# Can I get a gyroscope's stiffness and quadrature coupling from pull-in voltages?

**Question**

My sense plate, of area $A$ = 0.1 mm², is designed to sit midway between two fixed electrodes. With the plate at the midpoint, both gaps have the same width $g$ = 2 µm, known to 1 %. I hold the drive frame at a static displacement $y$, slowly raise both electrodes to the same voltage relative to the plate, and record when and to which side the plate snaps. The readings are made up for this exercise and rounded, each with an independent standard error $\sigma$ = 1 mV.

| Reading $i$ | $y$ (µm) | Pull-in voltage $V_i$ (V) | Side $s_i$ |
|---|---|---|---|
| 1 | -4 | 9.245 | − |
| 2 | 0 | 9.357 | + |
| 3 | 4 | 9.111 | + |
| 4 | −2 | 9.392 | − |

Can I extract the sense stiffness, the quadrature coupling and any built-in force, with error bars? May I treat $y=0$ as the centred case?

**Answer**

Readings 1 to 3 fix all three parameters, and reading 4 checks them. The centred pull-in voltage has to be inferred too, because a small force lowers the threshold as its two-thirds power.

**Model**

Take a rigid plate on a linear spring of stiffness $k$, displaced by $x$ from the midpoint toward the + electrode. Assume vacuum gaps, no fringing fields and an area independent of $y$. The static force is $F=F_b+\kappa y$, where $F_b$ is built in and $\kappa$ is the quadrature stiffness, the sense force per unit drive displacement. A spring whose rest position lies at $x=\delta$ exerts the force $-kx+k\delta$, and the constant $k\delta$ is counted in $F_b$. At bias $V$, equilibrium requires

$$kx=F+\frac{\varepsilon_0AV^2}{2}\left[\frac1{(g-x)^2}-\frac1{(g+x)^2}\right].$$

With $u=x/g$, $f=F/(kg)$ and $\lambda=(V/V_0)^2$ this becomes

$$f=u-\frac{\lambda u}{(1-u^2)^2},\qquad V_0^2=\frac{kg^3}{2\varepsilon_0A}.$$

The plate is stable while $\partial f/\partial u=1-\lambda(1+3u^2)/(1-u^2)^3$ is positive. Pull-in occurs where this slope vanishes:

$$\lambda=\frac{(1-u^2)^3}{1+3u^2},\qquad f=\frac{4u^3}{1+3u^2}.\tag{1}$$

Thus $V_0$ is the pull-in voltage at zero force, and the side of collapse gives the sign of $f$.

Define $D=3(f^2/2)^{1/3}$. Expanding (1) gives $1-\lambda=6u^2-21u^4+\dots$ and $D=6u^2-12u^4+\dots$, so $1-\lambda=D-D^2/4+O(D^3)$. To leading order in $D$, the pull-in voltage obeys

$$\boxed{1-\left(\frac V{V_0}\right)^2=3\left(\frac{F^2}{2k^2g^2}\right)^{1/3}}\tag{2}$$

**Inverting the data**

Readings 1 to 3 lie at $y=-Y,0,Y$. Since $f$ is linear in $y$,

$$f_1-2f_2+f_3=0.\tag{3}$$

The law (2) gives $f_i=s_i\sqrt2\,[(1-\lambda_i)/3]^{3/2}$. With $z=V_0^2-V_2^2$ and $b_i=V_2^2-V_i^2$, condition (3) reads

$$(1+b_3/z)^{3/2}-(1+b_1/z)^{3/2}=2.$$

Because $b_3>b_1>0$, the left side falls monotonically from infinity to zero as $z$ grows from zero, so there is one root. It fixes $V_0$ and the $f_i$, and then

$$k=\frac{2\varepsilon_0AV_0^2}{g^3},\qquad F_b=kgf_2,\qquad \kappa=\frac{kg(f_3-f_1)}{2Y}.$$

To avoid truncating the series, note that (1) makes $t=1-u^2$ a root of $t^3+3\lambda t-4\lambda=0$. Its real solution gives

$$u_i=s_i\left[1-2\sqrt{\lambda_i}\,\sinh\left(\frac13\operatorname{arsinh}\frac2{\sqrt{\lambda_i}}\right)\right]^{1/2}.$$

Insert these into the $f_i$ of (1) and solve (3) numerically for $V_0$ near the first estimate. The errors in the table are those from the voltages, derived below.

| Parameter | Two-thirds law (2) | Full relations (1) |
|---|---|---|
| $V_0$ (V) | 9.5022 | 9.5059 ± 0.0017 |
| $k$ (N/m) | 19.986 | 20.002 ± 0.007 |
| $\kappa$ (mN/m) | 47.9 | 50.1 ± 0.4 |
| $F_b$ (nN) | 57.4 | 60.4 ± 0.8 |

The unbiased offset at $y=0$ is $F_b/k$ = 3.0 nm. Mistaking $V_2$ for $V_0$ would nevertheless make $k$ too low by 3.1 %.

**How the errors carry through**

Work to first order in the errors, taking $A$ and $y$ as error-free. Since $\partial f/\partial u=0$ at pull-in, $df=-u\,d\lambda/(1-u^2)^2$ along the threshold. Hence

$$df_i=a_i\left(\frac{dV_0}{V_0}-\frac{dV_i}{V_i}\right),\qquad a_i=\frac{2u_i(1-u_i^2)}{1+3u_i^2}.\tag{4}$$

At fixed $V_0$, a relative voltage error is magnified in $f_i$ by $a_i/f_i=(1-u_i^2)/(2u_i^2)$, which is 94 for reading 2.

The perturbed values must still satisfy (3). With $(w_1,w_2,w_3)=(1,-2,1)$,

$$\frac{dV_0}{V_0}=\sum_i p_i\frac{dV_i}{V_i},\qquad p_i=\frac{w_ia_i}{\sum_jw_ja_j}.$$

The weights are 0.76, 1.16 and -0.92. At fixed gap, $dk/k=2\,dV_0/V_0$, and the forces $F_i=kgf_i$ change by

$$dF_i=kg\left[(2f_i+a_i)\frac{dV_0}{V_0}-a_i\frac{dV_i}{V_i}\right].$$

Then $dF_b=dF_2$ and $d\kappa=(dF_3-dF_1)/(2Y)$. The forces share the error of $V_0$, so first collect each result in the form $\sum_i c_i\,dV_i/V_i$. Its standard error is then $\sigma\,[\sum_i(c_i/V_i)^2]^{1/2}$, as tabulated.

The two-thirds law underestimates $\kappa$ by 4.4 %, or 4.9 times the error from the voltages, so quote the last column.

The gap does not enter the inferred $V_0$ or $f_i$. Therefore $k\propto g^{-3}$, while $\kappa$ and $F_b$ scale as $g^{-2}$. The uncertainty in $g$, common to both gaps, adds an independent 3 % to $k$ and 2 % to the other two, exceeding the voltage contribution in each case.

**Check**

Reading 4 lies midway between readings 1 and 2, so $f_4=(f_1+f_2)/2$. Relations (1) and (4) predict 9.3931 ± 0.0016 V. The recorded 9.392 V agrees within the combined standard error of prediction and reading.

How far does a small force pull the threshold below $V_0$? The plot shows the pull-in voltage against $|F|=|F_b+\kappa y|$ with $V_0$ = 9.5059 V and $k$ = 20.002 N/m for both curves, the two-thirds law falling slightly below the full relations as the force grows. The drop is steepest at zero force, so the built-in 60.4 nN alone puts reading 2 already 149 mV below $V_0$; reading 4, which was not used to fix the parameters, lies on the same curve as the other three.

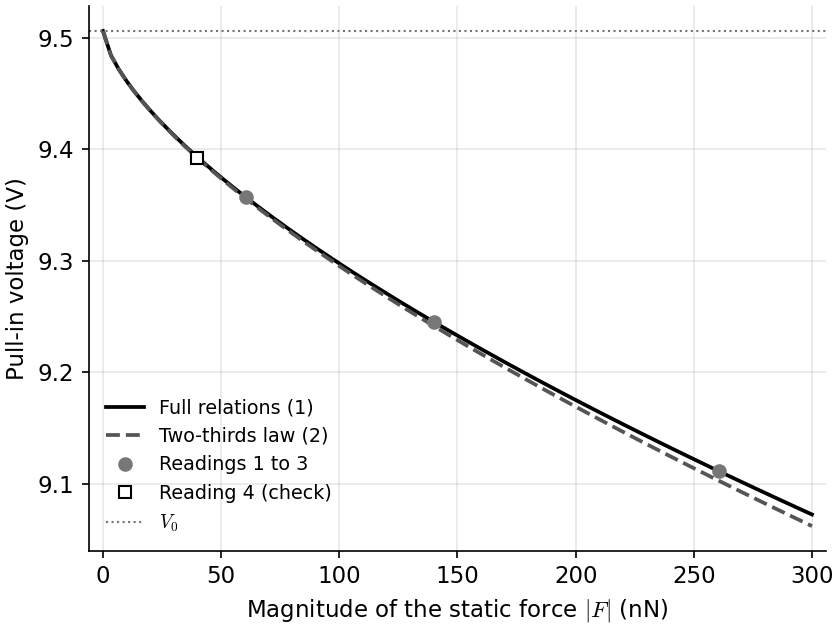

